\section*{Centroid shift of the mixed 4p--4d and 4d--4f arrays in Sn$^{12+}$}

\textbf{Problem.} The lower configuration $4p^6 4d^2$ is joined by electric-dipole transitions to configuration 1, $4p^5 4d^3$, and configuration 2, $4p^6 4d\,4f$. These two are coupled by a block $V$.
(a) Find the shift of the strength-weighted mean transition energy.
(b) Reduce it to dimensionless form for two upper states.
(c) Derive the limits in the dipole ratio.
(d) Derive the limits in the coupling.
(e) Evaluate a model of the pair.

\textbf{Conventions.} Weights are line strengths, without factors of photon energy. The rows of $D_1$ and $D_2$ run over lower states and dipole components, the columns over upper states. The total strengths are $S_a=\mathrm{Tr}\,D_aD_a^\dagger$. The lower configuration, the orbitals and the dipole blocks are held fixed, and all upper states of both configurations are summed.

\subsection*{(a) General shift}

With $D=(D_1\;D_2)$, let $H$ be the upper Hamiltonian and $L$ the diagonal matrix of lower energies. Completeness of the upper eigenstates gives
\begin{equation}
\bar E=\frac{\mathrm{Tr}(DHD^\dagger)-\mathrm{Tr}(LDD^\dagger)}{\mathrm{Tr}(DD^\dagger)},\qquad
H=\begin{pmatrix}H_1&V\\V^\dagger&H_2\end{pmatrix}.
\end{equation}
The denominator $S_1+S_2$ and the term in $L$ do not contain $V$. The off-diagonal blocks therefore give the whole shift:
\begin{equation}
\delta=\frac{2\,\mathrm{Re}\,\mathrm{Tr}(D_1VD_2^\dagger)}{S_1+S_2}.
\end{equation}
By the Cauchy--Schwarz inequality the trace is at most $\|V\|\sqrt{S_1S_2}$ in modulus, where $\|V\|$ is the largest singular value. Since $2\sqrt{S_1S_2}\le S_1+S_2$, it follows that $|\delta|\le\|V\|$.

\subsection*{(b) Dimensional analysis}

Take one lower state at zero energy, one dipole component, and upper energies $E_1<E_2$ with $\Delta=E_2-E_1$. The amplitudes $d_1,d_2$ are real and nonzero, and $V$ is real. The phase of state 2 is chosen so that $r=d_2/d_1>0$; the sign of $V$ then has physical meaning.

The five quantities $\delta,V,\Delta,d_1,d_2$ carry two independent dimensions, energy and dipole moment. This leaves three groups, $\delta/\Delta$, $v=V/\Delta$ and $r$. Part (a) fixes their relation:
\begin{equation}
\frac{\delta}{\Delta}=s\,v,\qquad s=\frac{2r}{1+r^2}=\frac{2d_1d_2}{d_1^2+d_2^2}.
\end{equation}
Hence $\delta=sV$: the gap cancels, and the shift is linear in $V$ at every coupling strength.

\subsection*{(c) Limits in the dipole ratio}

Expansion in $r$, and the symmetry $s(r)=s(1/r)$, give
\begin{equation}
\frac{\delta}{V}=
\begin{cases}
2r\,(1-r^2+\dots), & r\ll1,\\
(2/r)\,(1-r^{-2}+\dots), & r\gg1.
\end{cases}
\end{equation}
The leading forms cross at $r=1$, where $\delta/V$ has its maximum, 1. With $\rho=\ln r$ the ratio is $\delta/V=1/\cosh\rho=1-\rho^2/2+\dots$, so an error in $r$ near the crossover enters at second order.

\subsection*{(d) Limits in the coupling}

The level splitting is $\Omega=\Delta\sqrt{1+4v^2}$. Its limits $\Delta$ and $2|V|$ cross at $|v|=1/2$. The upper level rises by
\begin{equation}
\frac{\Omega-\Delta}{2}=
\begin{cases}
(V^2/\Delta)(1-v^2+\dots), & |v|\ll1/2,\\
|V|-\Delta/2+\Delta^2/(8|V|)+\dots, & |v|\gg1/2.
\end{cases}
\end{equation}
The projector on the upper level is $\frac12+[H-\frac12(E_1+E_2)]/\Omega$. With $\gamma=(r^2-1)/(r^2+1)$, the upper line's share of the strength is
\begin{equation}
f_+=\frac12+\frac{\gamma/2+sv}{\sqrt{1+4v^2}}.
\end{equation}
Its limits, with $\sigma=\mathrm{sgn}\,v$, are
\begin{equation}
f_+=
\begin{cases}
\dfrac{1+\gamma}{2}+sv-\gamma v^2+\dots, & |v|\ll1/2,\\
\dfrac{1+\sigma s}{2}+\dfrac{\gamma}{4|v|}-\dfrac{\sigma s}{16v^2}+\dots, & |v|\gg1/2.
\end{cases}
\end{equation}
At weak coupling the levels move at order $V^2$, while the share $sv$ moves across the gap $\Delta$. This transfer supplies the first-order shift $sV$.

For $r\neq1$ one line vanishes at
\begin{equation}
v_0=\frac{r}{r^2-1}.
\end{equation}
There $f_+=1$ if $r>1$, and $f_+=0$ if $r<1$.

\subsection*{(e) Numbers for the model pair}

Assumed parameters are $E_1=$ 84 eV for $4p^5 4d^3$, $E_2=$ 90 eV for $4d\,4f$, $V=$ 5 eV and $r=$ 1.25. Each configuration is represented by one state, so the results belong to this model.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
Reduced coupling $v$ & 0.833\\
Vanishing-line coupling $v_0$ & 2.22\\
Mean energy without mixing & 87.66 eV\\
Shift $\delta$ & 4.88 eV\\
Mean energy with mixing & 92.54 eV\\
Level energies with mixing & 81.17 eV and 92.83 eV\\
Upper-line share $f_+$ & 0.975\\
\hline
\end{tabular}
\end{center}

The coupling lies between the crossover $1/2$ and $v_0$. The shift is 0.976 of its bound $|V|$. The wavelength $hc/\bar E$ belonging to the mean energy moves from 14.14 nm to 13.40 nm. Reversing the sign of $V$ at fixed $r>0$ would reverse $\delta$ and put the mean energy at 82.78 eV.

Energy is plotted against the coupling $V$ for the two mixed levels and the strength-weighted mean, with $E_1=$ 84 eV, $E_2=$ 90 eV and $r=$ 1.25 held fixed. The mean follows a straight line with a finite slope at $V=0$, where both levels are flat. It approaches the upper level as $V$ grows to positive values and the lower level as $V$ becomes more negative.

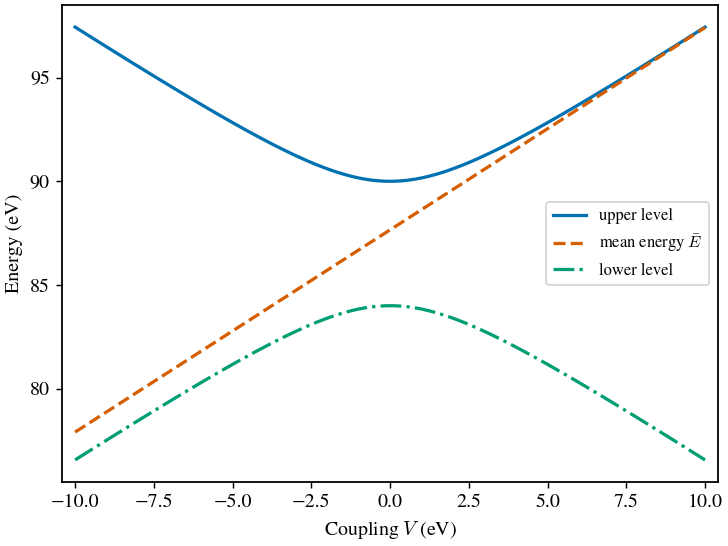

